\textbf{Lecturer.} A flash array computes a dot product by adding currents. Row $i$ carries a fixed read voltage $V_i$, and $N$ signed weights $w_i$, measured in units of conductance, multiply these voltages. Each weight is stored in two cells with conductances $G_i^+\ge 0$ and $G_i^-\ge 0$, chosen so that $G_i^+-G_i^-=w_i$. The cells are taken as ohmic, so the ideal differential current is
\begin{equation}
I=\sum_{i=1}^{N}V_i\,(G_i^+-G_i^-)=\sum_{i=1}^{N}V_i w_i .
\label{eq:signal}
\end{equation}
The claim is that, with one cell of each pair fully off, the ratio of signal power to error power does not depend on $N$.

\textbf{Student.} I doubt that. Independent errors average out, so shouldn't a larger array do better?

\textbf{Lecturer.} Let us fix the premises and count.
\begin{enumerate}
\item The weights are independent, with $\langle w_i\rangle=0$ and a common finite variance $\langle w_i^2\rangle=\langle w^2\rangle>0$.
\item The voltages are fixed numbers, not all zero.
\item A cell meant to have conductance $G$ has the conductance $G(1+e\,\xi)$. Here $e>0$ is the rms relative error, the same for every cell. The variables $\xi$ have mean 0 and variance 1, and they are independent of each other and of the weights.
\end{enumerate}
Angle brackets denote averages over weights and errors. ``Power'' means the mean square of a current, so a load resistance would cancel in the ratio.

\textbf{Student.} Then start with the signal.

\textbf{Lecturer.} Squaring (\ref{eq:signal}) and averaging gives
\begin{equation}
\langle I^2\rangle=\sum_{i}\sum_{j}V_iV_j\langle w_iw_j\rangle .
\end{equation}
For $i\ne j$, independence gives $\langle w_iw_j\rangle=\langle w_i\rangle\langle w_j\rangle=0$. The terms with $i=j$ remain:
\begin{equation}
\langle I^2\rangle=\langle w^2\rangle\sum_i V_i^2 .
\label{eq:S}
\end{equation}
With equal voltages this is proportional to $N$, not to $N^2$.

\textbf{Student.} And the error?

\textbf{Lecturer.} Subtract the ideal current from the actual one:
\begin{equation}
\delta I=e\sum_i V_i\left(G_i^+\xi_i^+-G_i^-\xi_i^-\right).
\end{equation}
Hold the weights fixed and average $\delta I^2$ over the errors. Every product of two different $\xi$ averages to zero, and every $\xi^2$ averages to one. The minus sign disappears on squaring, so the two cells of a pair add their error powers:
\begin{equation}
\langle \delta I^2\rangle_{\xi}=e^2\sum_i V_i^2\left[(G_i^+)^2+(G_i^-)^2\right].
\label{eq:noise}
\end{equation}
This holds for any way of splitting $w_i$ between the two cells.

\textbf{Student.} Now use the fact that one cell is off. But that cell has an error too, doesn't it?

\textbf{Lecturer.} ``Fully off'' means zero conductance, and a relative error of zero conductance is zero current. One-sided storage is
\begin{equation}
G_i^+=\max(w_i,0),\qquad G_i^-=\max(-w_i,0).
\end{equation}
Their difference is $w_i$ and their product is zero. Therefore
\begin{equation}
(G_i^+)^2+(G_i^-)^2=(G_i^+-G_i^-)^2+2G_i^+G_i^-=w_i^2 .
\end{equation}
Insert this into (\ref{eq:noise}) and average over the weights:
\begin{equation}
\langle\delta I^2\rangle=e^2\langle w^2\rangle\sum_iV_i^2 .
\label{eq:N}
\end{equation}
Dividing (\ref{eq:S}) by (\ref{eq:N}) cancels both the weight variance and the sum over voltages:
\begin{equation}
\boxed{\;\rho_{\mathrm{one}}=\frac{\langle I^2\rangle}{\langle\delta I^2\rangle}=\frac{1}{e^2}\;}
\label{eq:result}
\end{equation}
for every $N\ge1$.

\textbf{Student.} So my averaging argument fails because the signal is a random sum as well?

\textbf{Lecturer.} Yes. For equal voltages, both rms currents grow as $\sqrt N$. Your argument needs a signal whose terms add coherently. Give the weights a mean $m$ and a variance $\sigma^2$, and set all voltages equal to $V\neq0$. The off-diagonal averages are then $m^2$. There are $N(N-1)$ of them, besides $N$ diagonal averages $\sigma^2+m^2$, so
\begin{equation}
\langle I^2\rangle=V^2\left(N\sigma^2+N^2m^2\right),\qquad
\langle\delta I^2\rangle=e^2V^2N\left(\sigma^2+m^2\right),
\end{equation}
and the ratio becomes
\begin{equation}
\frac{\langle I^2\rangle}{\langle\delta I^2\rangle}=\frac{\sigma^2+Nm^2}{e^2(\sigma^2+m^2)} .
\end{equation}
For $m\ne0$ it grows with $N$. For $m=0$ it returns to $1/e^2$. The zero mean is thus what removes the gain from averaging.

How large must the mean be before a larger array does better? The plot shows the power ratio times $e^2$ against $|m|/\sigma$, for equal voltages and $N=1$, 64 and 1024. Towards small means all three curves meet at 1, the zero-mean result; the largest array leaves this value first, and for means well above $\sigma$ each curve levels off near its own $N$.

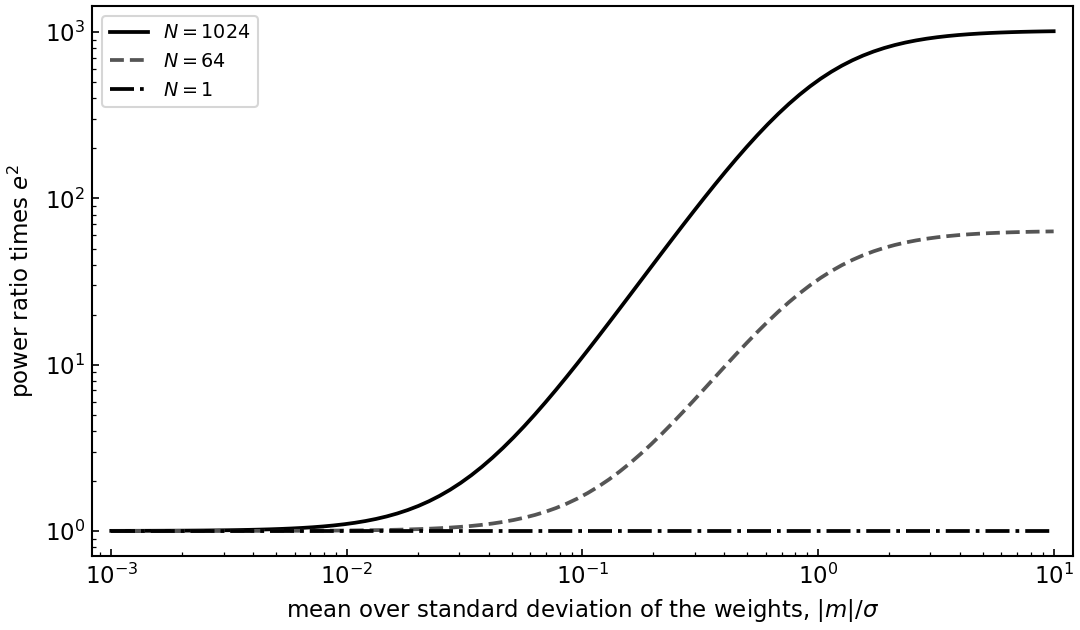

\textbf{Student.} Does every individual array then have the ratio $1/e^2$?

\textbf{Lecturer.} No. For one fixed set of weights, with at least one product $V_iw_i$ nonzero, the ratio is
\begin{equation}
\frac{I^2}{\langle\delta I^2\rangle_\xi}=\frac{\left(\sum_iV_iw_i\right)^2}{e^2\sum_iV_i^2w_i^2},
\qquad
0\le\frac{I^2}{\langle\delta I^2\rangle_\xi}\le\frac{N}{e^2}.
\end{equation}
The upper bound is the Cauchy--Schwarz inequality, reached when all products $V_iw_i$ are equal. The lower bound is reached when the products cancel. Result (\ref{eq:result}) is a ratio of averaged powers, not an average of these individual ratios.

\textbf{Student.} Why switch one cell off at all? I could place both cells around a midpoint $G_0$ and move them in opposite directions.

\textbf{Lecturer.} Then $G_i^\pm=G_0\pm w_i/2$. The difference is still $w_i$, so the signal power (\ref{eq:S}) is unchanged. The bracket in (\ref{eq:noise}) becomes
\begin{equation}
\left(G_0+\frac{w_i}{2}\right)^2+\left(G_0-\frac{w_i}{2}\right)^2=2G_0^2+\frac{w_i^2}{2},
\end{equation}
because the cross terms $\pm G_0w_i$ cancel. Averaging over the weights and dividing gives
\begin{equation}
\rho_{\mathrm{mid}}=\frac{\langle w^2\rangle}{e^2\left(2G_0^2+\langle w^2\rangle/2\right)} .
\label{eq:mid}
\end{equation}
This too is independent of $N$. It is below $1/e^2$ when $2G_0^2+\langle w^2\rangle/2>\langle w^2\rangle$, that is, when
\begin{equation}
G_0^2>\frac{\langle w^2\rangle}{4}.
\label{eq:cond}
\end{equation}

\textbf{Student.} Then I choose a small $G_0$, violate that condition and beat the one-sided scheme.

\textbf{Lecturer.} The conductances forbid it. Both cells must satisfy $G_0\pm w_i/2\ge0$, hence $G_0^2-w_i^2/4\ge0$ for every weight that occurs. Averaging this gives $G_0^2\ge\langle w^2\rangle/4$. Equality requires a non-negative quantity to have zero average, so $|w_i|=2G_0$ with probability one. The two cells then have conductances $2G_0$ and $0$, which is one-sided storage again. In every other case (\ref{eq:cond}) holds and midpoint storage has the lower ratio.

\textbf{Student.} Show me numbers for pairs with one cell off.

\textbf{Lecturer.} Take a model array in which every row is read at $V=$ 0.1 V. Assume a relative error $e=$ 5\% and weights distributed uniformly between $-G_{\max}$ and $G_{\max}$, with an assumed $G_{\max}=$ 1 $\mu$A/V. The variance is
\begin{equation}
\langle w^2\rangle=\frac{1}{2G_{\max}}\int_{-G_{\max}}^{G_{\max}}w^2\,dw=\frac{G_{\max}^2}{3}.
\end{equation}
By (\ref{eq:S}) and (\ref{eq:N}), the rms signal is $VG_{\max}\sqrt{N/3}$ and the rms error is $e$ times that. For two array sizes:

\begin{center}
\begin{tabular}{cccc}
$N$ & rms signal ($\mu$A) & rms error ($\mu$A) & power ratio\\
\hline
64 & 0.462 & 0.0231 & 400\\
1024 & 1.85 & 0.0924 & 400
\end{tabular}
\end{center}

Both currents grow by the same factor, 4, and the power ratio stays at 400, or 26.0 dB.

\textbf{Student.} And with my midpoint?

\textbf{Lecturer.} For these weights the smallest permitted midpoint is $G_0=G_{\max}/2$. Equation (\ref{eq:mid}) then gives
\begin{equation}
\rho_{\mathrm{mid}}=\frac{G_{\max}^2/3}{e^2\left(G_{\max}^2/2+G_{\max}^2/6\right)}=\frac{1}{2e^2},
\end{equation}
which is 200, or 23.0 dB. In this model, switching one cell of each pair off doubles the power ratio at either array size.